# Polaron correction to shallow donor binding: a worked chain

An electron bound to a donor in a polar crystal carries a cloud of longitudinal optical (LO) phonons. The cloud shifts the binding energy away from the hydrogenic value. The problems below derive that shift for weak coupling and a shallow level, then apply it to a model semiconductor and to AgBr.

**Model.** One parabolic, isotropic conduction band with band mass $m$; a point donor of charge $+e$ at the origin; one dispersionless LO frequency $\omega$; linear Fröhlich coupling; zero phonons in the unperturbed state.

**Units.** Energies are in $\hbar\omega$ and lengths in $\ell=\sqrt{\hbar/(2m\omega)}$, so that the kinetic energy is $p^2$ with $\mathbf p=-i\nabla$. The zero of energy is the bottom of the rigid-lattice band. The static and high-frequency dielectric constants are $\varepsilon_s$ and $\varepsilon_\infty$, and

$$Ry^*=\frac{m e^4}{2(4\pi\varepsilon_0\varepsilon_s)^2\hbar^2},\qquad R=\frac{Ry^*}{\hbar\omega},\qquad \lambda=\sqrt R .$$

The coupling amplitudes $v_k$ obey, for any function $F$,

$$\sum_k |v_k|^2F(\mathbf k)=\frac{\alpha}{2\pi^2}\int\frac{d^3k}{k^2}F(\mathbf k).$$

## Problem 1. Which dielectric constant binds the electron?

Electron and donor both couple to the phonons, with opposite signs:

$$H=p^2-\frac{g_\infty}{r}+\sum_k a_k^\dagger a_k+\sum_k\left[v_ka_k(e^{i\mathbf k\cdot\mathbf r}-1)+\text{h.c.}\right],\qquad g_\infty=\frac{e^2}{4\pi\varepsilon_0\varepsilon_\infty\ell\hbar\omega}.$$

Remove the donor's own phonon cloud and relate $\alpha$ to $R$.

**Solution.** Put $a_k=b_k+v_k^*$. The terms linear in $b_k$ that came from the donor cancel. The electron term leaves $2\sum_k|v_k|^2\cos(\mathbf k\cdot\mathbf r)=2\alpha/r$, because $\int d^3k\,e^{i\mathbf k\cdot\mathbf r}/k^2=2\pi^2/r$. Hence

$$H=p^2-\frac{g}{r}+\sum_k b_k^\dagger b_k+\sum_k\left[v_kb_ke^{i\mathbf k\cdot\mathbf r}+\text{h.c.}\right]+\text{const},\qquad g=g_\infty-2\alpha .$$

The constant does not contain $\mathbf r$. It is the same for a bound and a distant electron, so it drops out of the binding energy.

Two charges at rest must attract through $\varepsilon_s$, so $g=g_\infty\varepsilon_\infty/\varepsilon_s$. This fixes the coupling constant:

$$\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\sqrt{\frac{m}{2\hbar\omega}}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).$$

The ground state of $p^2-g/r$ is proportional to $e^{-gr/2}$ and has energy $-g^2/4$. This energy is $-R$, so $g=2\lambda$. Dividing $2\alpha=g_\infty-g$ by $g$ gives

$$\alpha=\sqrt R\left(\frac{\varepsilon_s}{\varepsilon_\infty}-1\right).$$

In a given crystal, $\alpha$ and $R$ are therefore not independent. The hydrogenic starting point uses the static constant and the band mass.

## Problem 2. What is the reference energy of the free electron?

Find the energy of a free electron of momentum $\mathbf P$, $P<1$, to first order in $\alpha$.

**Solution.** The coupling changes the phonon number by one, so its expectation value vanishes. Second-order perturbation theory gives the term of order $\alpha$:

$$E(P)=P^2-\frac{\alpha}{2\pi^2}\int\frac{d^3k}{k^2}\,\frac{1}{1+k^2-2\mathbf k\cdot\mathbf P}.$$

With $u$ the cosine of the angle between $\mathbf k$ and $\mathbf P$, the integral over $k$ can be extended to the whole line by pairing $u$ with $-u$:

$$E(P)=P^2-\frac{\alpha}{2}\int_{-1}^{1}\frac{du}{\sqrt{1-P^2u^2}}=P^2-\alpha\,\frac{\arcsin P}{P}.$$

For small $P$ this is $-\alpha+P^2(1-\alpha/6)$. The free electron at rest lies at $-\alpha$, and its mass is $m/(1-\alpha/6)$ to this order. The binding energy is counted from $-\alpha$:

$$\frac{E_B}{\hbar\omega}=-\alpha-E .$$

## Problem 3. How does the bound state change the phonon shift?

Write the order-$\alpha$ shift of the donor ground state and find its part linear in $R$.

**Solution.** The normalised 1s state is $\psi=\sqrt{\lambda^3/\pi}\,e^{-\lambda r}$. Let

$$h=p^2-\frac{2\lambda}{r}+\lambda^2,\qquad h\psi=0 .$$

The shift is $-\alpha f(R)$, with

$$f(R)=\frac1{2\pi^2}\int\frac{d^3k}{k^2}\left\langle\psi\left|e^{-i\mathbf k\cdot\mathbf r}\frac1{1+h}e^{i\mathbf k\cdot\mathbf r}\right|\psi\right\rangle .$$

Since $e^{-i\mathbf k\cdot\mathbf r}\,\mathbf p\,e^{i\mathbf k\cdot\mathbf r}=\mathbf p+\mathbf k$, the operator between the states becomes $1/(A+X)$, where

$$A=1+k^2,\qquad X=h+2\mathbf k\cdot\mathbf p .$$

For a shallow level the electron momentum is of order $\lambda$, so expand in $X$:

$$\frac1{A+X}=\frac1A-\frac{X}{A^2}+\frac{X^2}{A^3}-\frac{X^3}{A^4}+\frac{X^4}{A^5}-\dots$$

The first term integrates to 1, which reproduces the free shift $-\alpha$. The second vanishes, because $h\psi=0$ and $\langle\mathbf p\rangle=0$. In the third, $\langle X^2\rangle=4\langle(\mathbf k\cdot\mathbf p)^2\rangle=\tfrac43k^2\langle p^2\rangle$, and $\langle p^2\rangle=R$ by the virial theorem. Its contribution to $f$ is

$$\frac2\pi\cdot\frac{4R}{3}\int_0^\infty\frac{k^2\,dk}{(1+k^2)^3}=\frac2\pi\cdot\frac{4R}3\cdot\frac{\pi}{16}=\frac R6 .$$

The energy therefore contains $-\alpha R/6$. This agrees with Problem 2: the Rydberg energy is proportional to mass, and the mass is raised by the factor $1+\alpha/6$ to first order.

## Problem 4. What is the term in $R^2$?

Collect the contributions of order $R^2$ and state the binding energy.

**Solution.** Two terms contribute, with opposite signs.

*Cubic term.* Odd powers of $\mathbf p$ average to zero, so $\langle X^3\rangle=4\langle(\mathbf k\cdot\mathbf p)\,h\,(\mathbf k\cdot\mathbf p)\rangle$. The derivative $\partial_i\psi=-\lambda(x_i/r)\psi$ is a p-wave with radial factor $e^{-\lambda r}$. Its centrifugal energy is $2/r^2$, so

$$\sum_i\langle p_i\,h\,p_i\rangle=4\lambda^5\int_0^\infty r^2e^{-2\lambda r}\left(\lambda^2+\frac2{r^2}-\frac{2\lambda}r+\lambda^2\right)dr=4R^2 .$$

The average over directions gives $\langle X^3\rangle\to\tfrac{16}3k^2R^2$.

*Quartic term.* The part with four momenta is $16\langle(\mathbf k\cdot\mathbf p)^4\rangle=\tfrac{16}5k^4\langle p^4\rangle$. From $p^2\psi=(2\lambda/r-\lambda^2)\psi$ follows $\langle p^4\rangle=5R^2$, so this part is $16k^4R^2$.

*Sum.* The contribution to $f$ is

$$\frac{2R^2}{\pi}\left[-\frac{16}3\int_0^\infty\frac{k^2dk}{(1+k^2)^4}+16\int_0^\infty\frac{k^4dk}{(1+k^2)^5}\right]=R^2\left(-\frac13+\frac38\right)=\frac{R^2}{24}.$$

*Remainder.* $X^4$ also contains $4\langle(\mathbf k\cdot\mathbf p)h^2(\mathbf k\cdot\mathbf p)\rangle$, which involves $\langle 4R/r^4\rangle$. Its radial integrand is $16R^{5/2}/r^2$ near the donor, so the expanded expression diverges there. The unexpanded denominator sets a lower length of order 1. By this scaling estimate the piece is of order $R^{5/2}$, beyond the terms kept. Problem 5 checks the coefficient 1/24 without this expansion.

For $\alpha\ll1$ and $R\ll1$ the result is

$$\frac{E}{\hbar\omega}=-\alpha-R-\frac{\alpha R}{6}-\frac{\alpha R^2}{24},$$

$$\boxed{E_B=Ry^*\left(1+\frac{\alpha}{6}+\frac{\alpha R}{24}\right)}$$

## Problem 5. Can the order-$\alpha$ shift be found without expanding in $R$?

Reduce $f(R)$ to a single integral and use it to check the series.

**Solution.** The integral over $\mathbf k$ turns $f$ into

$$f=\int\!\!\int d^3r\,d^3r'\,\frac{\psi(r)\,G(\mathbf r,\mathbf r')\,\psi(r')}{|\mathbf r-\mathbf r'|},$$

where $G$ is the kernel of $(p^2-2\lambda/r+\kappa^2)^{-1}$ and $\kappa^2=1+R$. Let $u=r+r'$, $s=|\mathbf r-\mathbf r'|$, $w=\sqrt{u^2-s^2}$ and $\nu=\lambda/\kappa<1$. Hostler's representation of the Coulomb Green's function reads

$$G=\frac{\kappa}{4\pi}\int_1^\infty dc\left(\frac{c+1}{c-1}\right)^{\nu}e^{-\kappa uc}\,I_0\!\left(\kappa w\sqrt{c^2-1}\right).$$

The integrand of $f$ depends on $u$ and $s$ alone. Integrating out the other coordinates leaves the measure $2\pi^2s^2(u^2-s^2/3)\,du\,ds$ with $0<s<u$. At fixed $u$, $s\,ds=-w\,dw$ and $u^2-s^2/3=(2u^2+w^2)/3$.

Let $a=\lambda+\kappa c$, $b=\kappa\sqrt{c^2-1}$ and $D=a^2-b^2$. The integral over $u$ from $w$ to infinity, followed by that over $w$, gives

$$\int_0^\infty\!dw\,w\,I_0(bw)\int_w^\infty\!du\,\frac{2u^2+w^2}{3}e^{-au}=\frac{15a^2}{D^{7/2}}-\frac5{D^{5/2}} .$$

Hence

$$f=\frac{\lambda^3\kappa}{2}\int_1^\infty dc\left(\frac{c+1}{c-1}\right)^\nu\left(\frac{15a^2}{D^{7/2}}-\frac5{D^{5/2}}\right).$$

Since $\kappa^2-\lambda^2=1$, one has $a=(D-1)/(2\lambda)$. With $q=\kappa+\lambda$ and the new variable $z=q/\sqrt D$,

$$f(R)=\int_0^1dz\left(\frac{1-z^2/q^4}{1-z^2}\right)^{\nu}\left[\frac{15}{8q}\left(1-\frac{z^2}{q^2}\right)^2-\frac{5R}{2q^3}z^2\right].$$

At $R=0$ this gives $f=1$, the free shift.

To check the $R^2$ term, evaluate $[f(R)-1-R/6]/R^2$ at two small values of $\sqrt R$, namely 0.01 and 0.02. The quotients are 0.04012 and 0.03873. With a remainder of order $R^{5/2}$, the quotient is linear in $\sqrt R$ to leading order. Linear extrapolation to $\sqrt R=0$ gives 0.0415, within two percent of 1/24 = 0.0417.

## Problem 6. What does the correction do to a donor in a weakly polar semiconductor?

Take a model semiconductor with assumed values $\varepsilon_s=$ 13, $\varepsilon_\infty=$ 11, band mass 0.07 free-electron masses and $\hbar\omega=$ 36 meV. Find the donor binding energy.

**Solution.** The hydrogenic energy is $Ry^*=$ 5.64 meV, so $R=$ 0.157. Problem 1 gives $\alpha=$ 0.0719.

The relative corrections are $\alpha/6=$ 0.0120 and $\alpha R/24=$ 4.69 × 10⁻⁴. The binding energy becomes

$E_B=$ 5.706 meV, against the hydrogenic value of 5.635 meV.

The integral of Problem 5 tests the expansion in $R$. It gives a relative correction $\alpha(f-1)/R=$ 0.0121, while the series gives 0.0125. The two agree within one part in twenty.

For this model donor, the polaron correction raises the energy needed to free the electron by 0.0702 meV.

## Problem 7. What happens at the limit: an electron centre in AgBr?

Apply the formula to a shallow electron centre in AgBr with given $\alpha=$ 1.6. Use the compiled values $\varepsilon_s=$ 12.5, $\varepsilon_\infty=$ 4.7 and LO wavenumber 129.9 cm⁻¹, all at 300 K (Rakita 2019). Decide what the answer is worth.

**Solution.**

*Step 1: the parameters.* The phonon energy is $\hbar\omega=hc\tilde\nu=$ 16.1 meV. The relation of Problem 1, solved for $R$, gives

$$R=\left(\frac{\alpha}{\varepsilon_s/\varepsilon_\infty-1}\right)^2,$$

which is 0.929. Then $Ry^*=R\hbar\omega=$ 15.0 meV. The given $\alpha$ and the dielectric data together imply a band mass of 0.172 free-electron masses within this model.

*Step 2: the formula.*

| Term | Factor on $Ry^*$ | Energy (meV) |
|---|---|---|
| Hydrogenic | 1 | 15.0 |
| $\alpha/6$ | 0.267 | 3.99 |
| $\alpha R/24$ | 0.0620 | 0.928 |
| Sum | 1.33 | 19.9 |

*Step 3: test the expansion in $R$.* At this $R$ the integral of Problem 5 gives $f=$ 1.155. The series gives 1.155 through the linear term and 1.191 through the quadratic term. Adding the quadratic term moves the series away from $f$. With $f$ in place of the series, the order-$\alpha$ binding energy is 19.0 meV.

Step 3, the test of the expansion in $R$, is plotted as $(f-1)/R$ against $R$, with the integral of Problem 5 beside the two truncated series; $f$ depends on no other parameter. The integral stays close to 1/6 over the whole range, while the series through $R^2$ climbs away from it. The vertical lines mark the model semiconductor of Problem 6 at $R=$ 0.157 and AgBr at $R=$ 0.929.

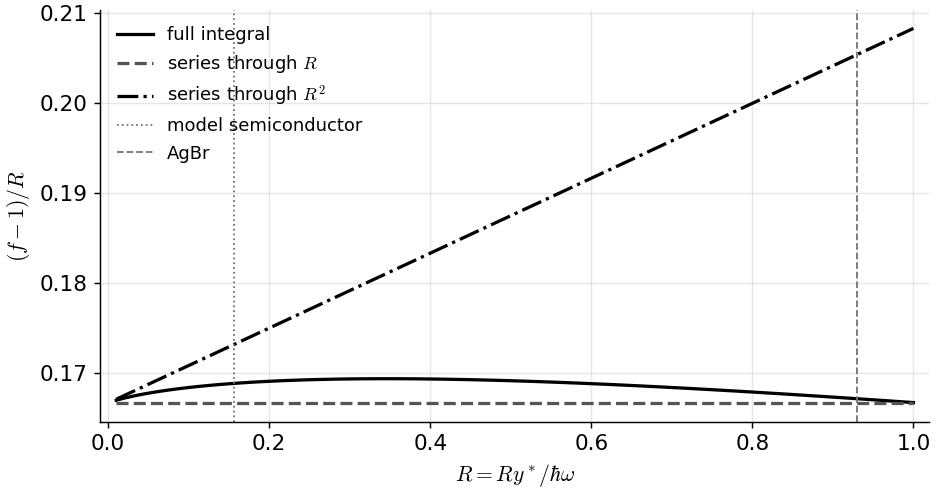

*Step 4: test the expansion in $\alpha$.* Problem 2 gave the polaron mass as $m/(1-\alpha/6)$. The factors $1+\alpha/6$ and $1/(1-\alpha/6)$ agree through first order in $\alpha$, so a first-order theory cannot choose between them. Here they are 1.27 and 1.36. Their difference, 0.0970, exceeds the whole $\alpha R/24$ term.

*Conclusion.* The premises $\alpha\ll1$ and $R\ll1$ both fail for these inputs. The sum of 19.9 meV is the value of the formula outside its premises, not a prediction of the binding energy in AgBr. Using $f(R)$ removes the expansion in $R$, but the terms of order $\alpha^2$ and higher remain undetermined.